**Nernst–Planck interdiffusion: the assumption of no vacancy sinks**

**Model and conventions**

Metals A and B form a solid solution in a periodic wiring-metal stack, with composition varying along x. N_A and N_B = 1 − N_A are atomic fractions, c is the constant site density, and D_A*, D_B* are tracer diffusivities. Vacancies are dilute, and their storage, their term in the Gibbs–Duhem relation and correlation effects are neglected. The thermodynamic factor is Φ = d ln a_A/d ln N_A > 0, where a_A is the activity of A.

In the lattice frame, a gradient of the vacancy chemical potential μ_V acts on both species as an internal force G = ∂μ_V/∂x:

J_A = −c D_A* (Φ ∂N_A/∂x − N_A G/k_BT)
J_B = −c D_B* (−Φ ∂N_A/∂x − N_B G/k_BT)

The vacancy flux is J_V = −(J_A + J_B). In the frame without net atom flux, the interdiffusion flux is

J̃ = N_B J_A − N_A J_B = −c D̃ ∂N_A/∂x.

**Where the assumption enters**

Without vacancy sources or sinks, J_V is uniform, and closed ends make it zero. With S = N_A D_A* + N_B D_B*, this fixes

G = k_BT Φ (D_A* − D_B*)(∂N_A/∂x)/S,

and hence

D(NP) = D_A* D_B* Φ/S.

Sinks that hold μ_V = 0 give G = 0 instead, which is the Darken limit:

D(Darken) = (N_B D_A* + N_A D_B*) Φ.

The difference is

D(Darken) − D(NP) = N_A N_B (D_A* − D_B*)² Φ/S ≥ 0.

At fixed composition with both species present, letting D_A*/D_B* → ∞ gives D(NP) → D_B*Φ/N_A, set by the slow species, and D(Darken) → N_B D_A*Φ, set by the fast one.

**Dropping the assumption**

Let sinks remove vacancies at a rate K μ_V per volume, with K > 0, by removing lattice planes normal to x; negative μ_V creates planes. The vacancy balance is then

∂J_V/∂x = −K μ_V.

In a uniform alloy this makes μ_V decay as exp(−x/Λ), with

Λ² = c S/(K k_BT).

Now add a small modulation ε sin(qx) to a uniform N_A, and keep first order in ε. Setting μ_V = m sin(qx) in the balance gives

c q² [(D_A* − D_B*) Φ ε − S m/k_BT] = K m,

so

m = k_BT Φ ε (D_A* − D_B*)/S × q²Λ²/(1 + q²Λ²).

Inserting G = m q cos(qx) into J̃ yields

D̃(q) = D(NP) + [D(Darken) − D(NP)]/(1 + q²Λ²).

For qΛ ≫ 1, the first relative correction is

[D̃ − D(NP)]/D(NP) ≈ N_A N_B (D_A* − D_B*)²/(D_A* D_B* q²Λ²).

Φ cancels, and the correction grows as the square of the period 2π/q.

**Size in the model stack**

Take a period of 120 nm and a mean N_A of 0.5. The assumed parameters are D_A*/D_B* = 10 and Λ = 100 nm.

| Quantity | Value |
|---|---|
| q²Λ² | 27.4 |
| D(NP)/(Φ D_B*) | 1.82 |
| D(Darken)/(Φ D_B*) | 5.50 |
| First correction to D(NP) | 7.39 % |
| Correction from the full D̃(q) | 7.13 % |

The modulation amplitude decays at the rate q²D̃. Using D(NP) therefore overstates this model's decay time by 7.13 %.

The plot below shows D̃(q)/(Φ D_B*) against the modulation period 2π/q, with the mean N_A = 0.5, D_A*/D_B* = 10 and Λ = 100 nm held fixed. The full result rises from the Nernst–Planck value at short periods to the Darken value at long ones, and lies halfway between them at qΛ = 1, a period of 628 nm. The model stack sits on the short-period side, close to the Nernst–Planck limit.

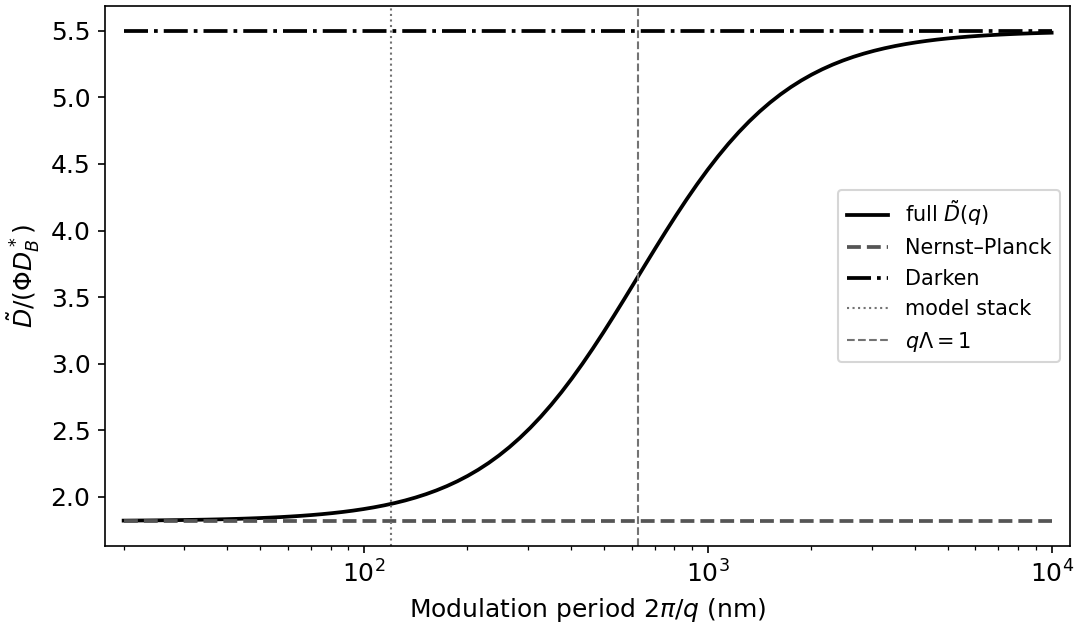

